DIFFUSE X-RAY TAIL OF AN ETCHED SILICON DIOXIDE SURFACE, RECORDED WITH AN OPEN SLIT

PROBLEM

An etched silicon dioxide surface is modelled as a self-affine surface with the following assumed parameters:

rms roughness σ = 0.25 nm
correlation length ξ = 2000 nm
roughness exponent h = 0.5

The heights z(r) about the mean plane are Gaussian, statistically homogeneous and isotropic, with the correlation function

C(R) = ⟨z(r) z(r + R)⟩ = σ² exp[−(R/ξ)^(2h)], 0 < h < 1.

The axis x lies in the surface and in the plane of incidence, y lies in the surface perpendicular to x, and z is the outward normal. The in-plane momentum transfer has the magnitude q = √(q_x² + q_y²).

Data of the scan:

wavelength λ = 0.154 nm
fixed normal momentum transfer q_z = 1.2 nm⁻¹
first position q_x1 = 0.004 nm⁻¹
second position q_x2 = 0.008 nm⁻¹
slit acceptance |q_y| ≤ Q, with Q = 0.08 nm⁻¹
diffuse count rate at q_x1: N₁ = 4000 s⁻¹

The count rates are corrected for background and illuminated area. Scattering is kinematic, without refraction or absorption, and the polarisation factor is 1. The oxide is treated as a half-space. The slit adds intensities with equal weight along q_y, at fixed q_x and q_z.

(a) Show that for small q_zσ the diffuse intensity is proportional to the two-dimensional roughness spectrum S(q).
(b) Derive the decay of S(q) for qξ ≫ 1.
(c) Derive the decay of the slit-integrated intensity, and its closed form for h = 1/2.
(d) Check that the second position can be reached, and predict the count rate N₂ there.
(e) Find the exponent h that the two rates give with the slit law, and with the law for a point detector.
(f) Find the error that the small-q_zσ approximation makes in the open-slit intensity.

SOLUTION

(a) From the surface to its spectrum

Let b be the scattering-length density of the oxide. With the phase convention exp(−iq·r − iq_z z), the amplitude is

F = b ∫ d²r exp(−iq·r) ∫ dz′ exp(−iq_z z′), with z′ from −∞ to z(r).

A vanishingly weak damping removes the contribution of the lower limit, so the inner integral is (i/q_z) exp[−iq_z z(r)]. The averaged |F|² contains the height difference of two points. This difference is Gaussian with variance 2σ² − 2C(R), hence

⟨exp{−iq_z[z(r) − z(r + R)]}⟩ = exp{−q_z²[σ² − C(R)]}.

For R → ∞ this tends to exp(−q_z²σ²). That constant produces the specular peak at q = 0. Subtracting it leaves the diffuse intensity per unit area, b² T(q), with

T(q) = [exp(−q_z²σ²)/q_z²] ∫ d²R {exp[q_z²C(R)] − 1} exp(−iq·R).

For small q_zσ the brace becomes q_z²C(R) and the prefactor becomes 1/q_z². Therefore

T(q) → S(q) = ∫ d²R C(R) exp(−iq·R).

(b) Tail of the two-dimensional spectrum

The angular integration gives S(q) = 2π ∫₀^∞ R C(R) J₀(qR) dR. One integration by parts, using d[R J₁(qR)]/dR = qR J₀(qR), followed by the substitution t = qR, gives

S(q) = 4πh σ² ξ^(−2h) q^(−2−2h) M,
M = ∫₀^∞ t^(2h) J₁(t) exp[−(t/qξ)^(2h)] dt.

The power of q now stands in front, and it remains to show that M has a finite, nonzero limit for qξ → ∞.

Write J₁(t) as the real part of the Hankel function H₁⁽¹⁾(t), and turn the path of integration into the upper half-plane by an angle smaller than both π/2 and π/(4h). On the new path the Hankel function decays exponentially and the cutoff factor has a magnitude of at most 1. The limit qξ → ∞ may therefore be taken under the integral, which replaces the cutoff factor by 1.

The path can then be turned further, to t = is, where H₁⁽¹⁾(is) = −(2/π) K₁(s). This gives

M → (2/π) sin(πh) ∫₀^∞ s^(2h) K₁(s) ds = 4^h Γ(1 + h)/Γ(1 − h).

The limit is finite and positive for 0 < h < 1. The tail is

S(q) → 4πh 4^h [Γ(1 + h)/Γ(1 − h)] σ² ξ^(−2h) q^(−2−2h), qξ ≫ 1.

For h = 1/2 the integral M can be done at any q. It equals [1 + 1/(qξ)²]^(−3/2), so that

S(q) = 2πσ²ξ²/(1 + q²ξ²)^(3/2).

Its tail is 2πσ²/(ξq³), in agreement with the general exponent −2 − 2h = −3.

(c) Integration by the slit

Define the slit-integrated spectrum J(q_x) = ∫ S dq_y. Every point on the slit has q ≥ |q_x|. If |q_x|ξ ≫ 1, the tail of S therefore holds along the whole slit. For an open slit the substitution q_y = |q_x| v gives

∫ (q_x² + q_y²)^(−1−h) dq_y = |q_x|^(−1−2h) ∫ (1 + v²)^(−1−h) dv
= √π [Γ(h + 1/2)/Γ(h + 1)] |q_x|^(−1−2h),

with both integrals taken from −∞ to ∞. Multiplication by the prefactor of S, with the reflection and duplication formulas of the gamma function, yields

J(q_x) → 4π Γ(1 + 2h) sin(πh) σ² ξ^(−2h) |q_x|^(−1−2h).

The integration over q_y has raised the exponent from −2 − 2h to −1 − 2h.

For h = 1/2 the slit of finite acceptance can be treated in closed form. With κ² = q_x² + ξ⁻²,

J_Q(q_x) = (2πσ²/ξ) ∫ (κ² + q_y²)^(−3/2) dq_y, with q_y from −Q to Q,
J_Q(q_x) = [4πσ²/(ξκ²)] × Q/√(Q² + κ²).

For Q → ∞ the last factor is 1, and

J(q_x) = 4πσ²ξ/(1 + q_x²ξ²),

whose tail is 4πσ²/(ξq_x²). In the opposite limit, Q ≪ κ, the result is 4πσ²Q/(ξκ³), which has the q_x⁻³ tail of a point detector.

(d) Geometry and count rate

The wave number is k = 2π/λ = 40.80 nm⁻¹. In the plane of incidence

q_x = k(cos α_f − cos α_i), q_z = k(sin α_i + sin α_f).

These equations are solved by α_i = θ + δ and α_f = θ − δ, where sin θ = √(q_x² + q_z²)/(2k) and tan δ = q_x/q_z. At q_x2:

θ = 0.843°, δ = 0.382°
α_i = 1.22°, α_f = 0.461°

Both angles are positive, so the beam enters and leaves above the surface.

The two positions correspond to q_x1 ξ = 8 and q_x2 ξ = 16. The open-slit formula gives

J(q_x1) = 4π (0.25 nm)² (2000 nm)/(1 + 8²) = 24.2 nm³
J(q_x2) = 4π (0.25 nm)² (2000 nm)/(1 + 16²) = 6.11 nm³

The finite slit passes the fractions Q/√(Q² + κ²):

at q_x1: 0.9987
at q_x2: 0.9950

Hence

J_Q(q_x1) = 24.1 nm³
J_Q(q_x2) = 6.08 nm³

The factors b² and the illuminated area cancel in the ratio of the corrected rates:

N₂ = N₁ J_Q(q_x2)/J_Q(q_x1) = 4000 s⁻¹ / 3.969 = 1008 s⁻¹.

The pure power law q_x^(−1−2h) gives N₁ (q_x1/q_x2)² = 1000 s⁻¹. The difference comes from the term ξ⁻² in κ² and from the finite slit.

(e) Exponent read from the two rates

The mean logarithmic slope between the positions is −p, with

p = ln(N₁/N₂)/ln(q_x2/q_x1) = 1.989.

The slit law, p = 1 + 2h, gives

h = (p − 1)/2 = 0.494.

The assumed value is 0.5, so the two-point reading lies 1.1 % below it.

The point-detector law, p = 2 + 2h, would give

h = (p − 2)/2 = −0.0057.

This is negative and lies outside the range 0 < h < 1. The exponent of the two-dimensional spectrum must not be applied to the slit-integrated scan.

Well above q_x = 1/ξ the count rate through the slit falls less steeply than that of a point detector and follows the power law q_x⁻², while below 1/ξ it levels off. The rates are plotted against q_x for h = 0.5, ξ = 2000 nm and a slit acceptance Q = 0.08 nm⁻¹, with every curve scaled to N₁ = 4000 s⁻¹ at q_x1 = 0.004 nm⁻¹.

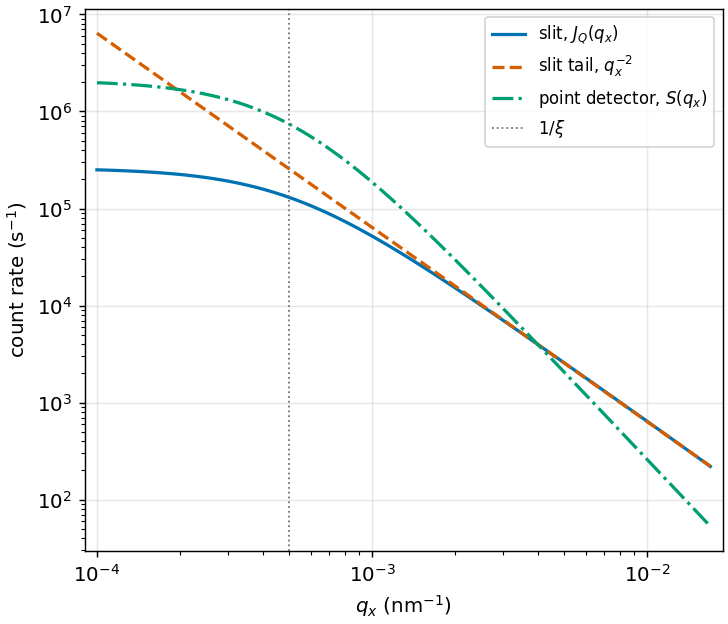

(f) Error of the small-q_zσ approximation

Here q_zσ = 0.300, and s = q_z²σ² = 0.0900. Expand the exponential in T(q) in powers of C(R). For h = 1/2 the m-th power is

C(R)^m = σ^(2m) exp(−mR/ξ),

which is again an exponential correlation, now with the length ξ/m. Each term can be integrated over an open slit with the result of part (c). The ratio of the full sum to the approximation J(q_x) is

G(q_x) = exp(−s) Σ [s^(m−1)/(m−1)!] (1 + q_x²ξ²)/(m² + q_x²ξ²), m = 1, 2, 3, …

The approximation exceeds the full sum by the following fractions of J(q_x):

at q_x1: 1 − G = 0.41 %
at q_x2: 1 − G = 0.11 %

Both are smaller than s. For |q_x|ξ → ∞ at fixed s, the last fraction in each term tends to 1 and the sum tends to exp(s), so G → 1. For h = 1/2 the open-slit tail 4πσ²/(ξq_x²) thus keeps both its exponent and its prefactor at finite q_zσ.

RESULTS

Two-dimensional spectrum: S ∝ q^(−2−2h), which is q⁻³ for h = 1/2.
Open-slit intensity: J ∝ |q_x|^(−1−2h), which is q_x⁻² for h = 1/2.
Predicted count rate: N₂ = 1008 s⁻¹.
Exponent from the two rates and the slit law: h = 0.494.